# Logarithmic trap filling in the Debye tail

**Lecturer:** A filling pulse in deep-level transient spectroscopy reduces the reverse bias on an n-type diode, and electron traps near the new depletion edge capture electrons. We put $x=0$ at the depletion edge during the pulse and let $x>0$ point into the depletion region. The donor density $N_d$ is uniform and fully ionised. The trap density is so small that trap charge is left out of the electrostatics.

**Student:** If the region $x>0$ is depleted, which electrons fill traps there?

**Lecturer:** The tail of the electron distribution does. Its shape is the first problem.

## Problem 1: The electron tail

*Find the electron density $n(x)$ for $x>0$. The space charge there is $qN_d$, the electric field vanishes at $x=0$, and the density at $x=0$ is $N_d$. The electrons are nondegenerate, with a flat quasi-Fermi level.*

**Solution.**

**Lecturer:** Let $U(x)$ be the electron's potential energy with $U(0)=0$, $q>0$ the elementary charge and $\varepsilon$ the permittivity. The electrostatic potential $\phi$ obeys $\phi''=-qN_d/\varepsilon$. Since $U=-q\phi$,

$$U''=\frac{q^2N_d}{\varepsilon},\qquad U'(0)=0,\qquad U(x)=\frac{q^2N_d}{2\varepsilon}\,x^2 .$$

With the Debye length defined by

$$L_D=\sqrt{\frac{\varepsilon kT}{q^2N_d}},$$

this is $U/kT=x^2/2L_D^2$. Boltzmann statistics with a flat quasi-Fermi level then give

$$n(x)=N_d\,e^{-U/kT}=N_d\exp\!\left(-\frac{x^2}{2L_D^2}\right).$$

**Student:** You left the electrons out of the space charge and then calculated their density. Isn't that circular?

**Lecturer:** It is a two-step approximation. The first step fixes the potential from the donors alone, and the second places electrons in that potential. The Gaussian tail belongs to this depletion approximation, and so does everything we derive from it.

## Problem 2: The half-filled front

*All traps are empty when the pulse starts at $t=0$. The tail $n(x)$ is established at that instant and stays fixed. Electron capture has cross section $\sigma_n$ and thermal speed $v_{th}$. Leave out emission and all exchange with the valence band. Where is a trap half filled at the end of a pulse of length $t_p$?*

**Solution.**

**Lecturer:** An empty trap captures at the rate $\sigma_nv_{th}n(x)$. Its occupation $f$ therefore obeys

$$\frac{\partial f}{\partial t}=\sigma_nv_{th}n(x)\,(1-f),\qquad f(x,t_p)=1-\exp\!\left[-\sigma_nv_{th}n(x)t_p\right].$$

Half filling means $\sigma_nv_{th}n(x)t_p=\ln2$. Inserting the tail gives

$$\exp\!\left(\frac{x^2}{2L_D^2}\right)=\frac{\sigma_nv_{th}N_dt_p}{\ln2},$$

and hence

$$x_0(t_p)=L_D\left[2\ln\frac{\sigma_nv_{th}N_dt_p}{\ln2}\right]^{1/2}.$$

The subscript 0 marks the result without emission.

**Student:** What if the pulse is so short that the logarithm is negative?

**Lecturer:** Then even the traps at $x=0$, where the tail is densest, are less than half full. No half-filled front exists in $x>0$. The formula requires

$$t_p\ge t_0,\qquad t_0=\frac{\ln2}{\sigma_nv_{th}N_d},$$

and at $t_p=t_0$ the front starts from $x=0$.

**Student:** Each trap fills exponentially. Why doesn't the whole signal saturate after a few capture times?

**Lecturer:** There is no common capture time. At position $x$ it is

$$\tau_c(x)=\frac{1}{\sigma_nv_{th}N_d}\exp\!\left(\frac{x^2}{2L_D^2}\right).$$

A longer pulse reaches traps with longer capture times, so the front keeps moving while emission is left out.

## Problem 3: Speed and sharpness of the front

*How far does the front advance when the pulse is made ten times longer? How wide is the region in which the occupation falls from nine tenths to one tenth? Continue to leave out emission.*

**Solution.**

**Lecturer:** Squaring the front position gives

$$x_0^2=2L_D^2\ln\frac{t_p}{t_0}.$$

The logarithmic law is thus a straight line for $x_0^2$ against $\ln t_p$. One decade in pulse length adds $2L_D^2\ln10$ to $x_0^2$. The position itself obeys

$$\frac{dx_0}{d\ln t_p}=\frac{L_D^2}{x_0},$$

so equal factors in time produce shrinking steps in distance.

**Student:** A larger cross section fills traps faster. Shouldn't it make that line steeper?

**Lecturer:** The slope is $2L_D^2$, which does not contain $\sigma_n$. The cross section enters through $t_0$. Multiplying $\sigma_n$ by ten shifts the line by one decade towards shorter pulses. Extrapolating the line to $x_0^2=0$ gives $t_0$, and with known $v_{th}$ and $N_d$ this gives $\sigma_n=\ln2/(v_{th}N_dt_0)$.

**Student:** You treat the front as a place. Couldn't it be too blurred to deserve one?

**Lecturer:** Let $x_{9/10}$ and $x_{1/10}$ be the positions with those occupations. They satisfy

$$\sigma_nv_{th}n(x_{9/10})t_p=\ln10,\qquad \sigma_nv_{th}n(x_{1/10})t_p=\ln\frac{10}{9}.$$

Dividing the first condition by the second removes the pulse length:

$$x_{1/10}^2-x_{9/10}^2=2L_D^2\ln\frac{\ln10}{\ln(10/9)}.$$

The width follows by factoring the difference of squares:

$$x_{1/10}-x_{9/10}=\frac{2L_D^2}{x_{1/10}+x_{9/10}}\,\ln\frac{\ln10}{\ln(10/9)}.$$

Both positions exist in $x\ge0$ if $\sigma_nv_{th}N_dt_p\ge\ln10$. They move outward as $t_p$ grows, so the denominator increases and the front becomes sharper.

## Problem 4: Emission stops the front

*Now include thermal emission at a rate $e_n$ that does not depend on position. Let $E_T$ be the effective trap level, defined so that the trap is half filled in equilibrium when the Fermi level equals $E_T$. In the neutral material the Fermi level lies $\Delta E=E_F-E_T>0$ above it. The depletion region during the pulse is wide enough to contain the point where the two levels cross. Find the final position of the front and the way it gets there.*

**Solution.**

**Lecturer:** The definition of $E_T$ absorbs the degeneracy factor. In equilibrium at half filling, capture balances emission, so $e_n=\sigma_nv_{th}n_1$. Here $n_1$ is the electron density when the Fermi level is at $E_T$:

$$n_1=N_de^{-\Delta E/kT},\qquad e_n=\sigma_nv_{th}N_de^{-\Delta E/kT}.$$

Let $\lambda$ be the position where $n(\lambda)=n_1$. The tail gives

$$\lambda=L_D\sqrt{\frac{2\Delta E}{kT}}=\sqrt{\frac{2\varepsilon\,\Delta E}{q^2N_d}}.$$

For the time dependence, write $r(x)=\sigma_nv_{th}n(x)$. Then

$$\frac{\partial f}{\partial t}=r(1-f)-e_nf,\qquad f=\frac{r}{r+e_n}\left[1-e^{-(r+e_n)t}\right].$$

As $t\to\infty$, $f\to r/(r+e_n)$. This limit is one half where $r=e_n$, which is at $x=\lambda$.

**Student:** Could the front overshoot $\lambda$ and then come back?

**Lecturer:** At every finite time the square bracket is less than 1. At and beyond $\lambda$ we have $r\le e_n$, so $f$ is below one half there. The front approaches $\lambda$ from the side of the depletion edge.

**Student:** Then when does the logarithmic law give way?

**Lecturer:** Let $u=r/e_n$ at the front position $x_h$. From the tail,

$$u=\exp\!\left(\frac{\lambda^2-x_h^2}{2L_D^2}\right)>1.$$

Setting $f=1/2$ and solving for the pulse length gives

$$t_p=\frac{1}{e_n(1+u)}\ln\frac{2u}{u-1}.$$

For $u\to\infty$ this approaches $\ln2/(e_nu)=\ln2/r$, the condition of Problem 2. For $u\to1$ it gives $u-1\simeq2e^{-2e_nt_p}$. Since $\lambda^2-x_h^2=2L_D^2\ln u$, the remaining distance is

$$\lambda-x_h\simeq\frac{2L_D^2}{\lambda}\,e^{-2e_nt_p}\qquad(e_nt_p\to\infty).$$

The logarithmic advance ends in an exponential approach to $\lambda$. The emission-free formula would reach $\lambda$ at

$$t_\lambda=\frac{\ln2}{e_n},$$

which sets the time scale of the changeover.

## Problem 5: A gold-like acceptor in silicon

*Apply the result to a model of the gold acceptor in n-type silicon at 300 K, with $N_d=$ 10¹⁶ cm$^{-3}$ and pulses from 100 ns to 10 ms. The assumed trap parameters are $\sigma_n=$ 10⁻¹⁶ cm$^2$, $v_{th}=$ 2 × 10⁷ cm/s and $\Delta E=$ 0.34 eV. Find the front for each decade of pulse length. How long must a pulse be to bring the front within 1 nm of $\lambda$?*

**Solution.**

**Lecturer:** An acceptor is neutral when empty and negative when it holds the captured electron. The occupation $f$ is therefore the fraction of negatively charged centres. The static dielectric constant of silicon is 11.7 (compiled value, Ioffe Institute), which gives

- Debye length: $L_D=$ 40.9 nm
- start of the front: $t_0=$ 34.7 ns
- emission rate: $e_n=$ 38.8 s$^{-1}$
- final position: $\lambda=$ 210 nm
- changeover time: $t_\lambda=$ 17.8 ms.

**Student:** Does the shortest pulse produce a front at all?

**Lecturer:** It does, because $t_0$ is shorter than 100 ns. For each pulse, $x_0$ follows from the logarithmic formula. The position $x_h$ is the root of $f(x_h,t_p)=1/2$ with emission included.

| Pulse length | $x_0$ without emission (nm) | $x_h$ with emission (nm) |
|---|---|---|
| 100 ns | 59.5 | 59.5 |
| 1000 ns | 106 | 106 |
| 0.01 ms | 138 | 138 |
| 0.1 ms | 163 | 163 |
| 1 ms | 185 | 185 |
| 10 ms | 205 | 203 |

**Student:** The last steps are small. Isn't that already emission at work?

**Lecturer:** Compare the two columns. Without emission, the first decade moves the front by 46.5 nm and the last by 19.7 nm. That reduction comes from the Gaussian tail alone. With emission, the last decade contributes 18.0 nm. The difference between the two last steps is the effect of emission.

Without emission, the squared front position keeps rising along a straight line against the logarithm of the pulse length, whereas with emission it bends away from that line and levels off at $\lambda^2$. Both curves are drawn for $T=$ 300 K, $N_d=$ 10¹⁶ cm$^{-3}$ and the assumed values $\sigma_n=$ 10⁻¹⁶ cm$^2$, $v_{th}=$ 2 × 10⁷ cm/s and $\Delta E=$ 0.34 eV, with pulses continued beyond the longest one in the table. The straight line crosses $\lambda^2$ at $t_\lambda$, while the front with emission is still short of $\lambda$ there.

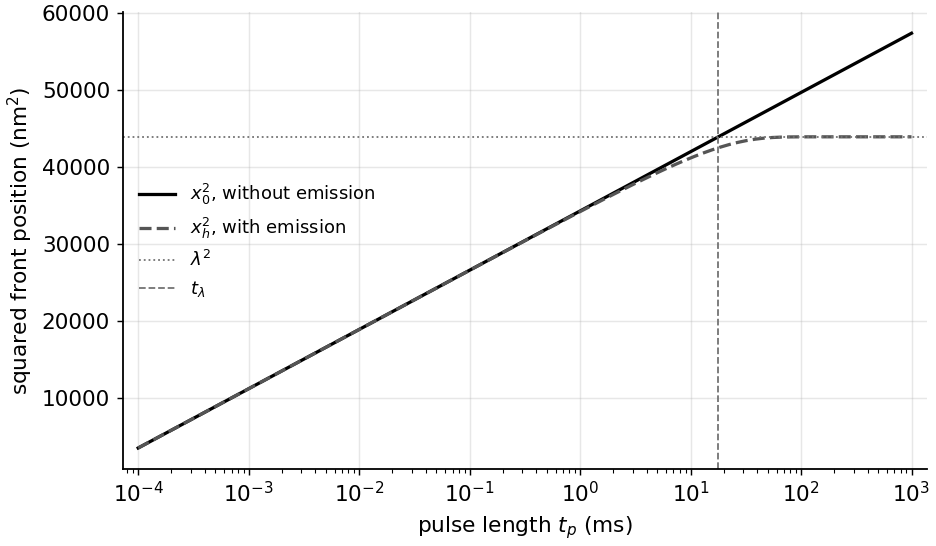

**Student:** And the blur?

**Lecturer:** The emission-free width between occupations nine tenths and one tenth is 47.4 nm after 1000 ns and 27.4 nm after 1 ms. The front sharpens as it advances, as Problem 3 requires.

**Student:** So has the longest pulse finished the filling?

**Lecturer:** Its front is still 6.66 nm short of $\lambda$. To come within 1 nm, insert $\lambda-x_h=$ 1 nm into the definition of $u$. This gives $u=$ 1.13, and the time formula of Problem 4 then gives $t_p=$ 34.2 ms. The required pulse is longer than the longest one in the table.

**Student:** Then which part of this answer belongs to gold itself?

**Lecturer:** The numbers belong to the model, because they rest on the assumed cross section, thermal speed and level position. Under the stated premises, the half-filled front obeys $x_0^2=2L_D^2\ln(t_p/t_0)$ while emission is left out. With emission included, it approaches $\lambda$, where capture and emission balance.